\section*{Question: how much slower does a germanium film grow from GeD$_4$ than from GeH$_4$?}

I want to predict a deuterium isotope ratio for growth on Ge(100) at 300~$^\circ$C. One run uses GeH$_4$, the other GeD$_4$, both in argon, and no other gas supplies hydrogen. I assume that growth is hydrogen-limited: the surface is almost covered, and germane must wait until hydrogen leaves.

My model is as follows. Surface atoms form dimers. A dimer is either bare or carries two hydrogen atoms, which leave together as one molecule in a single step. The germanium atoms stay fixed during that step. All the wavenumbers below are assumed model parameters for protium, not measured properties of germanium.

\begin{itemize}
\item Covered dimer: two stretching modes at 2000~cm$^{-1}$ and four bending modes at 600~cm$^{-1}$.
\item Transition state: five real modes at 1600, 900, 800, 600 and 500~cm$^{-1}$, plus the reaction coordinate.
\item Assumed height of the saddle above the minimum of the potential, without zero-point energy: $V=1.8$~eV.
\item Assumed adsorption parameter, the same in both runs: $a=100$~s$^{-1}$. Germane reacts at the rate $a(1-\theta)^2$ per dimer, where $\theta$ is the covered fraction of dimers.
\end{itemize}

Take the deuterium mass as twice the protium mass and leave out tunnelling.

\begin{enumerate}
\item What is the ratio of growth rates $R_{\mathrm H}/R_{\mathrm D}$ if all vibrations are frozen in their ground states?
\item Does the zero-point energy of the covered dimer suffice, or do I need that of the transition state too?
\item Is the surface in this model covered enough for the desorption ratio to stand for the growth ratio?
\item What changes if the vibrations are thermally excited?
\end{enumerate}

\section*{Answer}

With frozen vibrations, the hydrogen-limited ratio is
\begin{equation}
\frac{R_{\mathrm H}}{R_{\mathrm D}}
=\exp\!\left[\left(1-\frac{1}{\sqrt2}\right)\frac{Z_0-Z_t}{k_{\mathrm B}T}\right]
=2.09,
\end{equation}
where $Z_0$ and $Z_t$ are the protium zero-point energies of the covered dimer and the transition state. You need both. Thermal excitation of the same harmonic modes changes the ratio to 2.25. The derivation has three parts: the link between growth and desorption, the desorption rate constant, and the isotope substitution.

\subsection*{1. From growth to desorption}

Each germane molecule that reacts adds one germanium atom to the crystal and leaves four hydrogen atoms, which cover two bare dimers. The number of dimers per area stays constant as the film grows. Let $k$ be the rate constant with which a covered dimer loses its hydrogen molecule, and let desorbed hydrogen be swept away without returning. Then
\begin{equation}
\frac{d\theta}{dt}=2a(1-\theta)^2-k\theta .
\end{equation}
In the steady state the two terms balance. The number of germanium atoms added per dimer and time is therefore
\begin{equation}
a(1-\theta)^2=\frac{k\theta}{2}.
\end{equation}
One atomic layer contains two germanium atoms per dimer, so the growth rate in layers per time is
\begin{equation}
R=\frac{k\theta}{4}.
\end{equation}

Define $\rho=2a/k$. The balance becomes $\rho(1-\theta)^2=\theta$, and since $\theta\le1$,
\begin{equation}
1-\theta=\sqrt{\theta/\rho}\le\rho^{-1/2}.
\end{equation}
Thus $\theta\to1$ and $R\to k/4$ when $\rho\to\infty$. If this holds in both runs, the adsorption parameter drops out:
\begin{equation}
\frac{R_{\mathrm H}}{R_{\mathrm D}}\to\frac{k_{\mathrm H}}{k_{\mathrm D}} .
\end{equation}
This is the meaning of ``hydrogen-limited'' here. In the opposite limit $\rho\to0$, the balance gives $\theta\le\rho$, hence $\theta\to0$ and $R\to a/2$. With equal $a$, that limit has no isotope effect.

\subsection*{2. The desorption rate constant}

Harmonic transition-state theory, with unit transmission and no tunnelling, gives
\begin{equation}
k=\frac{k_{\mathrm B}T}{h}\,\frac{Q_t}{Q_0}\,
\exp\!\left(-\frac{V}{k_{\mathrm B}T}\right).
\end{equation}
Here $Q_0$ is the vibrational partition function of the covered dimer, with energies counted from the potential minimum. $Q_t$ is that of the transition state, counted from the saddle and without the reaction coordinate. Two hydrogen atoms have six coordinates, so $Q_0$ contains six modes and $Q_t$ five.

A mode of wavenumber $\tilde\nu$ has the reduced quantum $u=hc\tilde\nu/(k_{\mathrm B}T)$. Summing its levels gives
\begin{equation}
q(u)=\sum_{n=0}^{\infty}e^{-u(n+1/2)}
=\frac{e^{-u/2}}{1-e^{-u}}
=\frac{1}{2\sinh(u/2)} .
\end{equation}
The frozen-vibration premise keeps the term $n=0$, so $q=e^{-u/2}$. The product over modes is then governed by the total zero-point energy:
\begin{equation}
Q_0=e^{-Z_0/(k_{\mathrm B}T)},\qquad
Q_t=e^{-Z_t/(k_{\mathrm B}T)},\qquad
Z=\frac{hc}{2}\sum_i\tilde\nu_i .
\end{equation}
Inserting these expressions yields
\begin{equation}
k_{\mathrm H}=\frac{k_{\mathrm B}T}{h}
\exp\!\left[-\frac{V-(Z_0-Z_t)}{k_{\mathrm B}T}\right].
\end{equation}
Zero-point energy lost on the way to the saddle lowers the effective barrier.

\subsection*{3. Replacing protium by deuterium}

In the Born--Oppenheimer approximation, both isotopes move on the same potential. The height $V$ and the matrix $K$ of second derivatives are therefore unchanged. With the germanium atoms fixed, each moving atom has the same mass $m$, and the normal modes obey
\begin{equation}
K\mathbf e=m\omega^2\mathbf e .
\end{equation}
The eigenvalues of $K$ do not depend on $m$, so every frequency scales as $m^{-1/2}$. Doubling $m$ divides every real frequency, and hence each zero-point energy, by $\sqrt2$:
\begin{equation}
k_{\mathrm D}=\frac{k_{\mathrm B}T}{h}
\exp\!\left[-\frac{V-(Z_0-Z_t)/\sqrt2}{k_{\mathrm B}T}\right].
\end{equation}
Dividing $k_{\mathrm H}$ by $k_{\mathrm D}$ cancels both $k_{\mathrm B}T/h$ and $V$. What remains is the formula at the top of this answer. Its sign follows from the modes: if $Z_0>Z_t$, protium loses more zero-point energy than deuterium and desorbs faster.

\subsection*{4. Numbers for frozen vibrations}

The absolute temperature is $T=(300+273.15)~\mathrm{K}=573.15$~K, so
\begin{equation}
k_{\mathrm B}T=49.4\ \mathrm{meV}.
\end{equation}
Half the sum of the six wavenumbers of the covered dimer is 3200~cm$^{-1}$. Half the sum of the five real wavenumbers at the saddle is 2200~cm$^{-1}$. Multiplication by $hc$ gives
\begin{align}
Z_0&=396.7\ \mathrm{meV},\\
Z_t&=272.8\ \mathrm{meV},\\
Z_0-Z_t&=124.0\ \mathrm{meV}.
\end{align}
The exponent is therefore
\begin{equation}
\left(1-\frac1{\sqrt2}\right)
\frac{124.0\ \mathrm{meV}}{49.4\ \mathrm{meV}}
=0.735,
\end{equation}
and
\begin{equation}
\frac{k_{\mathrm H}}{k_{\mathrm D}}=e^{0.735}=2.09.
\end{equation}

This also settles your second question. Setting $Z_t=0$ would give 10.5 instead of 2.09. That choice would treat the five real modes at the saddle as if they had no zero-point energy, although their wavenumbers are part of the model.

The same model gives the separate rate constants. With $k_{\mathrm B}T/h=11.9$~ps$^{-1}$ and $V=1.8$~eV,
\begin{align}
k_{\mathrm H}&=0.0219\ \mathrm{s^{-1}},\\
k_{\mathrm D}&=0.0105\ \mathrm{s^{-1}}.
\end{align}

\subsection*{5. Is the surface covered enough?}

The balance $\rho(1-\theta)^2=\theta$ is the quadratic equation
\begin{equation}
\theta^2-\left(2+\frac1\rho\right)\theta+1=0 .
\end{equation}
The product of its roots is 1, so the physical root is the smaller one:
\begin{equation}
\theta=1+\frac{1}{2\rho}-\sqrt{\frac1\rho+\frac{1}{4\rho^2}} .
\end{equation}
With $a=100$~s$^{-1}$ and the two rate constants above, the results are:

\begin{center}
\begin{tabular}{lccc}
Gas & $\rho=2a/k$ & $\theta$ & $R$ (layers per second)\\
\hline
GeH$_4$ & 9148 & 0.9896 & 0.00541\\
GeD$_4$ & 19084 & 0.9928 & 0.00260
\end{tabular}
\end{center}

The growth ratio at these finite coverages is
\begin{equation}
\frac{R_{\mathrm H}}{R_{\mathrm D}}
=\frac{k_{\mathrm H}}{k_{\mathrm D}}\,
\frac{\theta_{\mathrm H}}{\theta_{\mathrm D}}
=2.08.
\end{equation}
It lies below the desorption ratio by 0.32\,\%. The direction follows from the balance. Since $\rho=\theta/(1-\theta)^2$ increases with $\theta$, the slower desorption of deuterium leaves a higher coverage. That partly offsets its smaller rate constant. Because $\theta_{\mathrm D}<1$, the growth ratio is also bounded from below:
\begin{equation}
\theta_{\mathrm H}\frac{k_{\mathrm H}}{k_{\mathrm D}}
<\frac{R_{\mathrm H}}{R_{\mathrm D}}
<\frac{k_{\mathrm H}}{k_{\mathrm D}} .
\end{equation}
So, for your chosen $a$, the desorption ratio represents the growth ratio to within the percentage just given.

The adsorption parameter $a$, the same for both gases, is varied in the plot of the growth ratio, with the temperature held at 300~$^\circ$C and the frozen-vibration rate constants $k_{\mathrm H}$ and $k_{\mathrm D}$ fixed. The ratio climbs from nearly 1, where germane adsorption limits growth, towards the desorption ratio 2.09, where hydrogen does. Your value $a=100$~s$^{-1}$ lies on the upper plateau.

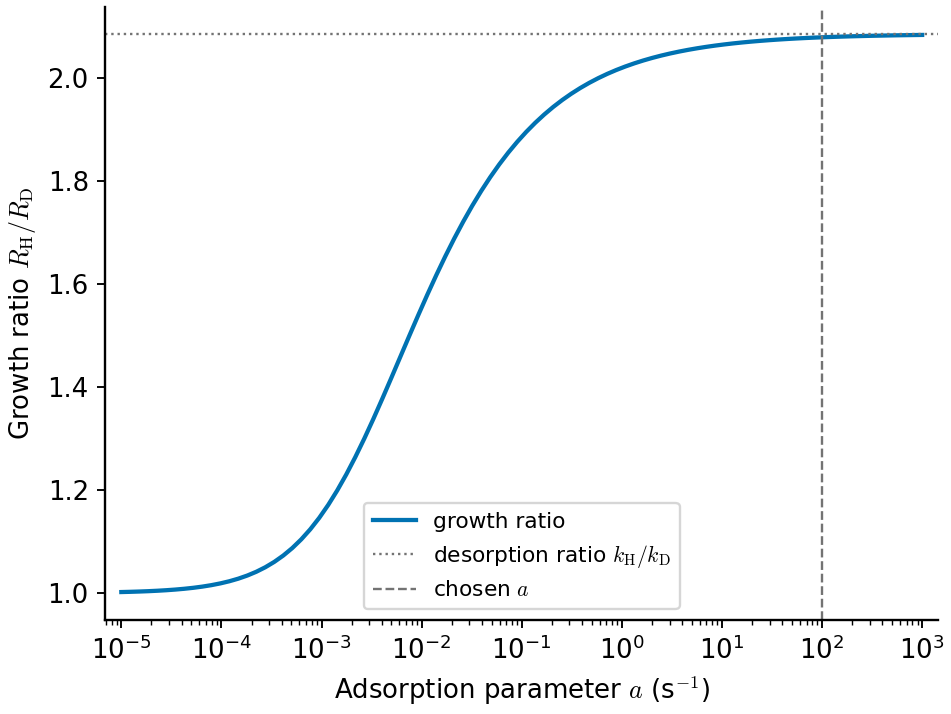

\subsection*{6. Releasing the frozen vibrations}

For a bending mode of the covered dimer, $u=1.51$ for protium and $u/\sqrt2=1.07$ for deuterium. The population of the first excited level relative to the ground level is $e^{-u}=0.222$ for protium and 0.345 for deuterium. To include these and all higher levels, return to the full sum $q(u)=1/[2\sinh(u/2)]$. Each mode then contributes the isotope factor
\begin{equation}
g(u)=\frac{q(u/\sqrt2)}{q(u)}
=\frac{\sinh(u/2)}{\sinh\!\left(u/(2\sqrt2)\right)} .
\end{equation}
Modes of the covered dimer enter the numerator of the rate ratio, and modes of the transition state enter its denominator:
\begin{equation}
\frac{k_{\mathrm H}}{k_{\mathrm D}}
=\frac{\prod_{i=1}^{6}g(u_i)}{\prod_{j=1}^{5}g(v_j)} ,
\end{equation}
where $u_i$ and $v_j$ are the reduced protium quanta of the two states. The frozen factor for a single mode is $\exp[(1-1/\sqrt2)u/2]$. Mode by mode, the comparison is:

\begin{center}
\begin{tabular}{lcccc}
State & $\tilde\nu_{\mathrm H}$ (cm$^{-1}$) & Modes & Frozen factor & $g(u)$\\
\hline
Covered dimer & 2000 & 2 & 2.086 & 2.134\\
Covered dimer & 600 & 4 & 1.247 & 1.481\\
Transition state & 1600 & 1 & 1.801 & 1.878\\
Transition state & 900 & 1 & 1.392 & 1.563\\
Transition state & 800 & 1 & 1.342 & 1.532\\
Transition state & 600 & 1 & 1.247 & 1.481\\
Transition state & 500 & 1 & 1.202 & 1.460
\end{tabular}
\end{center}

Multiplying the factors with their mode counts gives
\begin{equation}
\left.\frac{k_{\mathrm H}}{k_{\mathrm D}}\right|_{\text{thermal}}
=2.25,
\end{equation}
which exceeds the frozen result by 7.9\,\%. This change comes from vibrational excitation alone, since the potential, the wavenumbers and the temperature are the same.

Two limits check the thermal formula. For $u\to\infty$, each hyperbolic sine becomes half a growing exponential, and $g(u)$ approaches the frozen factor. The first formula of this answer is thus recovered at low temperature. For $u\to0$, $\sinh x\to x$ gives $g(u)\to\sqrt2$. Six such factors divided by five leave
\begin{equation}
\frac{k_{\mathrm H}}{k_{\mathrm D}}\to\sqrt2 ,
\end{equation}
the ratio of the frequencies along the reaction coordinate.

\subsection*{7. What the ratio says about the barrier}

Define the activation energy as $E=-d\ln k/d(1/k_{\mathrm B}T)$. For frozen vibrations, differentiating the rate constants gives
\begin{align}
E_{\mathrm H}&=V-(Z_0-Z_t)+k_{\mathrm B}T=1.725\ \mathrm{eV},\\
E_{\mathrm D}&=V-\frac{Z_0-Z_t}{\sqrt2}+k_{\mathrm B}T=1.762\ \mathrm{eV}.
\end{align}
Their difference is $(1-1/\sqrt2)(Z_0-Z_t)=36.3$~meV. In the fully covered limit $R=k/4$, so the growth rates have the same activation energies.

The frozen formula can also be inverted to find the zero-point loss from a desorption ratio:
\begin{equation}
Z_0-Z_t=\frac{k_{\mathrm B}T}{1-1/\sqrt2}\,
\ln\frac{k_{\mathrm H}}{k_{\mathrm D}} .
\end{equation}
The inversion inherits the frozen premise. Fed with the thermal ratio 2.25, it returns 136.7~meV, whereas the wavenumbers of the model give 124.0~meV.

\subsection*{Result}

For this model at 300~$^\circ$C, in the fully covered limit:
\begin{align}
\left.\frac{R_{\mathrm H}}{R_{\mathrm D}}\right|_{\text{frozen}}&=2.09,\\
\left.\frac{R_{\mathrm H}}{R_{\mathrm D}}\right|_{\text{thermal}}&=2.25.
\end{align}
The first number answers the question under your frozen-vibration premise. The second is the harmonic result for the same assumed wavenumbers at the stated temperature.